## Question

For a memory stack I have an L1₀ FePd film of thickness $t=$ 40 nm, magnetised up and down along its normal in parallel stripes. With $K_d=\tfrac12\mu_0M_s^2$, $l=\sigma/(\mu_0M_s^2)$, stripe period $p$ and mean magnetisation $m=M/M_s$, the Kooy–Enz energy per film volume is

$$\frac{e}{K_d}=\frac{4l}{p}-\frac{2mH}{M_s}+m^2+\frac{4p}{\pi^3t}\sum_{n=1}^{\infty}\frac{\sin^2[n\pi(1+m)/2]}{n^3}\left(1-e^{-2\pi nt/p}\right).$$

Where does it come from? And why does the domain width $w=p/2$ at $m=0$ follow Kittel's $\sqrt{t}$ law for $t\gg l$, but grow as $w=\frac{\pi}{2\sqrt e}\,t\,e^{\pi l/t}$ for $t\ll l$?

## Answer

**Model.** The film is infinite in $x$ and $y$, fills $|z|<t/2$ and has a nonmagnetic medium on both sides. Inside it $M_z=\pm M_s$, independent of $y$ and $z$. Up stripes have width $d=(1+m)p/2$, down stripes $p-d$. Walls are planes of zero thickness with fixed energy $\sigma$ per area. The applied field $H$ is uniform along $+z$.

Two terms need no field calculation. Two walls per period cost $2\sigma/p$ per volume, which is $4l/p$ in units of $K_d$. The Zeeman energy $-\mu_0mM_sH$ gives $-2mH/M_s$. What remains is the stray-field energy $e_s$, which I derive first from magnetic charges and then from currents.

At $H=0$ the energy is even in $m$, so $m=0$ is stationary. For the width I set $H=m=0$ and use $a=\pi t/w=2\pi t/p$.

### Route 1: surface charges, mode by mode

Put $x=0$ at the centre of an up stripe. Then

$$M_z=M_s\Big[m+\sum_{n\ge1}c_n\cos k_nx\Big],\qquad c_n=\frac{4}{\pi n}\sin\frac{n\pi(1+m)}2,\qquad k_n=\frac{2\pi n}{p}.$$

The surface charge density is $+M_z$ on the top face and $-M_z$ on the bottom face. With $\mathbf H=-\nabla\varphi$, mode $n$ has the decaying potential

$$\varphi_n=\frac{M_sc_n\cos k_nx}{2k_n}\left(e^{-k_n|z-t/2|}-e^{-k_n|z+t/2|}\right).$$

It is continuous, and its normal derivative jumps by the required charge at each face. The energy is $\frac{\mu_0}2\int(\text{charge})\,\varphi\,dS$. Averaging $\cos^2k_nx$ to $\frac12$, adding both faces and dividing by $t$ gives

$$e_n=\frac{\mu_0M_s^2c_n^2}{4}\,\frac{1-e^{-k_nt}}{k_nt}.$$

The uniform part has $H_z=-mM_s$ inside and energy $K_dm^2$. Cross terms average to zero over a period. Inserting $c_n$ and $k_n$,

$$\frac{e_s}{K_d}=m^2+\frac{4p}{\pi^3t}\sum_{n\ge1}\frac{\sin^2[n\pi(1+m)/2]}{n^3}\left(1-e^{-2\pi nt/p}\right),$$

which completes the Kooy–Enz energy.

**Width.** At $m=0$ the odd $n$ survive:

$$\frac e{K_d}=\frac{2l}{\pi t}a+\frac{8}{\pi^2a}G(a),\qquad G(a)=\sum_{n\,\text{odd}}\frac{1-e^{-na}}{n^3}.$$

Setting the derivative with respect to $a$ to zero,

$$\frac{\pi l}t=\frac{4\,[G(a)-aG'(a)]}{a^2}.$$

*Narrow stripes, $a\gg1$.* Here $G\to\sum_{n\,\text{odd}}n^{-3}=\frac78\zeta(3)$ and $aG'\to0$. So $a^2=7\zeta(3)t/(2\pi l)$, or

$$w_K=\sqrt{\frac{2\pi^3}{7\zeta(3)}\,l\,t}.$$

This is Kittel's law. The solution has $a\gg1$ when $t\gg l$, as the expansion requires.

*Wide stripes, $a\ll1$.* Expanding the exponentials under the sum fails at second order, because $\sum_{n\,\text{odd}}1/n$ diverges. Differentiate twice instead:

$$G''(a)=-\sum_{n\,\text{odd}}\frac{e^{-na}}n=-\frac12\ln\coth\frac a2=-\frac12\ln\frac2a+O(a^2).$$

Integrate back with $G(0)=0$ and $G'(0)=\sum_{n\,\text{odd}}n^{-2}=\pi^2/8$:

$$G(a)=\frac{\pi^2}8a-\frac{a^2}4\ln\frac2a-\frac{3a^2}8+O(a^4).$$

The linear term drops out of $G-aG'$, and the condition becomes $\pi l/t=\ln(2/a)+\frac12$. Since $a=\pi t/w$,

$$w_T=\frac{\pi}{2\sqrt e}\,t\,e^{\pi l/t}.$$

This solution has $a\ll1$ when $t\ll l$. In both regimes the right side of the condition falls with $a$, so $de/da$ goes from negative to positive and the stationary point is a minimum.

### Route 2: wall currents in real space

Now replace the magnetisation by its current density $\nabla\times\mathbf M$. The top and bottom faces carry none, because $\mathbf M$ is normal to them. Each wall is a sheet carrying current $2M_s$ per unit height along $\pm y$, with alternating sign. Using $\mathbf B=\mu_0(\mathbf H+\mathbf M)$ for the film's own field,

$$-\frac{\mu_0}2\int\mathbf M\cdot\mathbf H\,dV=\frac{\mu_0}2\int M^2\,dV-\frac12\int\mathbf A\cdot(\nabla\times\mathbf M)\,dV.$$

The first term contributes $1$ to $e_s/K_d$. The second is minus the energy of the currents.

Lines of current $+I$ at $x=jp$ and $-I$ at $x=d+jp$, with $j$ running over the integers, all at $z=0$, have

$$A_y=\frac{\mu_0I}{4\pi}\ln\frac{\cosh\kappa z-\cos\kappa(x-d)}{\cosh\kappa z-\cos\kappa x},\qquad\kappa=\frac{2\pi}p.$$

This is harmonic away from the lines, has the logarithm of a single wire at each line, and its field vanishes for $|z|\to\infty$. On a positive line's plane $x=0$ the logarithm is $\ln[1+\sin^2(\kappa d/2)/\sinh^2(\kappa z/2)]$, and $\sin^2(\kappa d/2)=\cos^2(\pi m/2)$. On a negative line's plane $A_y$ has the opposite sign, so both walls of a period contribute equally. Integrate over the heights of source and target. A height difference $\pm\zeta$ occurs with weight $2(t-\zeta)$, so

$$\frac{e_s}{K_d}=1-\frac4{\pi pt}\int_0^t(t-\zeta)\ln\left[1+\frac{\cos^2(\pi m/2)}{\sinh^2(\pi\zeta/p)}\right]d\zeta.$$

**Back to the series.** With $\theta=\pi(1+m)$, the expansion of $\ln|1-e^{-\kappa\zeta+i\theta}|^2$ turns the logarithm into $4\sum_n e^{-n\kappa\zeta}\sin^2(n\theta/2)/n$. Then use

$$\int_0^t(t-\zeta)e^{-q\zeta}d\zeta=\frac tq-\frac{1-e^{-qt}}{q^2},\qquad q=n\kappa.$$

The $1/q^2$ parts give the Kooy–Enz sum. The $t/q$ parts give $-\frac8{\pi^2}\sum_n\sin^2(n\theta/2)/n^2=-(1-m^2)$, which turns the leading $1$ into $m^2$.

**Width.** At $m=0$ the logarithm is $2\ln\coth(\pi\zeta/p)$. With $s=\pi\zeta/w$,

$$\frac e{K_d}=1+\frac{2l}{\pi t}a-\frac4{\pi^2a}\int_0^a(a-s)\ln\coth\frac s2\,ds,$$

$$\frac{d}{da}\frac e{K_d}=\frac2{\pi^2}\left[\frac{\pi l}t-F(a)\right],\qquad F(a)=\frac2{a^2}\int_0^as\ln\coth\frac s2\,ds.$$

$F$ is a weighted mean of a decreasing function, and it falls from infinity to zero as $a$ grows. Hence $F(a)=\pi l/t$ has one solution for every thickness, and it is the minimum. Since $e/K_d\to1$ for $a\to0$ and first decreases, the stripes lie below the saturated state, whose energy at $H=0$ is $K_d$.

- For $a\to0$, $\ln\coth(s/2)\to\ln(2/s)$ and $F\to\ln(2/a)+\frac12$. This gives $w_T$.
- For $a\to\infty$, the integral tends to $2\sum_{n\,\text{odd}}n^{-3}=\frac74\zeta(3)$ and $F\to7\zeta(3)/(2a^2)$. This gives $w_K$.

Because $\tanh x<x$, $F$ lies above its first form. Because the integrand is positive, $F$ lies below its second. Therefore $w_K<w<w_T$ at every thickness.

### Numbers for the model film

I assume $M_s=$ 10⁶ A/m and $\sigma=$ 0.015 J/m², so the widths below belong to this model. Then $l=$ 11.9 nm. Solving $F(a)=\pi l/t$ for your thickness and for two others gives:

| $t$ (nm) | $w$ (nm) | $w_K$ (nm) | $w_T$ (nm) |
|---|---|---|---|
| 4 | 4.49 × 10⁴ | 18.8 | 4.49 × 10⁴ |
| 40 | 90.3 | 59.3 | 97.3 |
| 4000 | 593 | 593 | 3850 |

The thinnest film follows the exponential law and the thickest follows Kittel's. Yours lies between the two, with $e/K_d=$ 0.732 at the minimum, so its width should be taken from $F(a)=\pi l/t$.

The film thickness $t$ is varied in the plot of $w$, $w_K$ and $w_T$, with $M_s=$ 10⁶ A/m and $\sigma=$ 0.015 J/m² held fixed at $m=0$. The full solution leaves the exponential law as the film thickens, passes through a minimum close to your thickness, and then approaches Kittel's law from above.

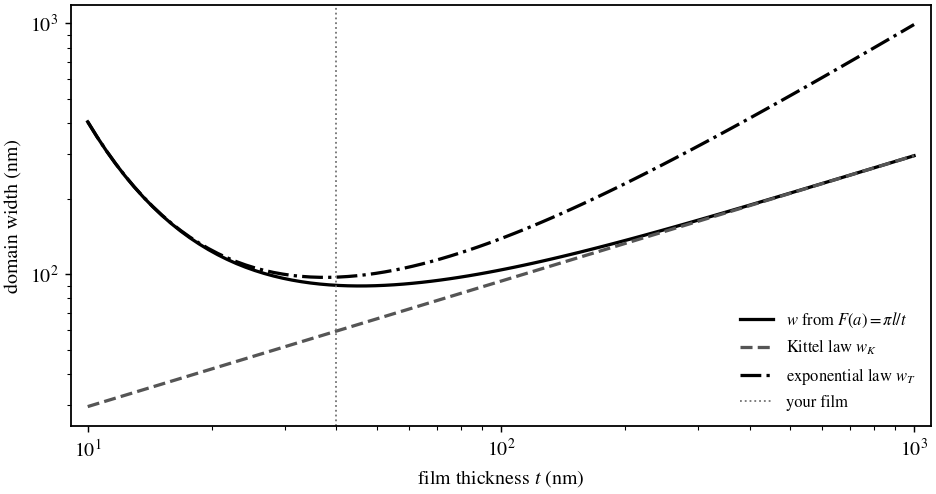

### What each route assumes

Both routes assume the model stated at the top: rigid magnetisation along $\pm z$, sharp straight walls, $\sigma$ independent of $p$, $t$ and $m$, and an unbounded film.

**Route 1** uses $\nabla\times\mathbf H=0$ for the film's own field, and superposition of Fourier modes. Its mode energy holds for any periodic $M_z(x)$ that is independent of $z$; the square profile enters through $c_n$. Its two widths assume $a\gg1$ or $a\ll1$, which the solutions then confirm.

**Route 2** uses $\nabla\cdot\mathbf B=0$ and a field of the currents that vanishes far above and below the film. It needs the square profile from the start, since that puts all the current on the walls. Its width condition assumes nothing about $t/l$; the two laws are its limits.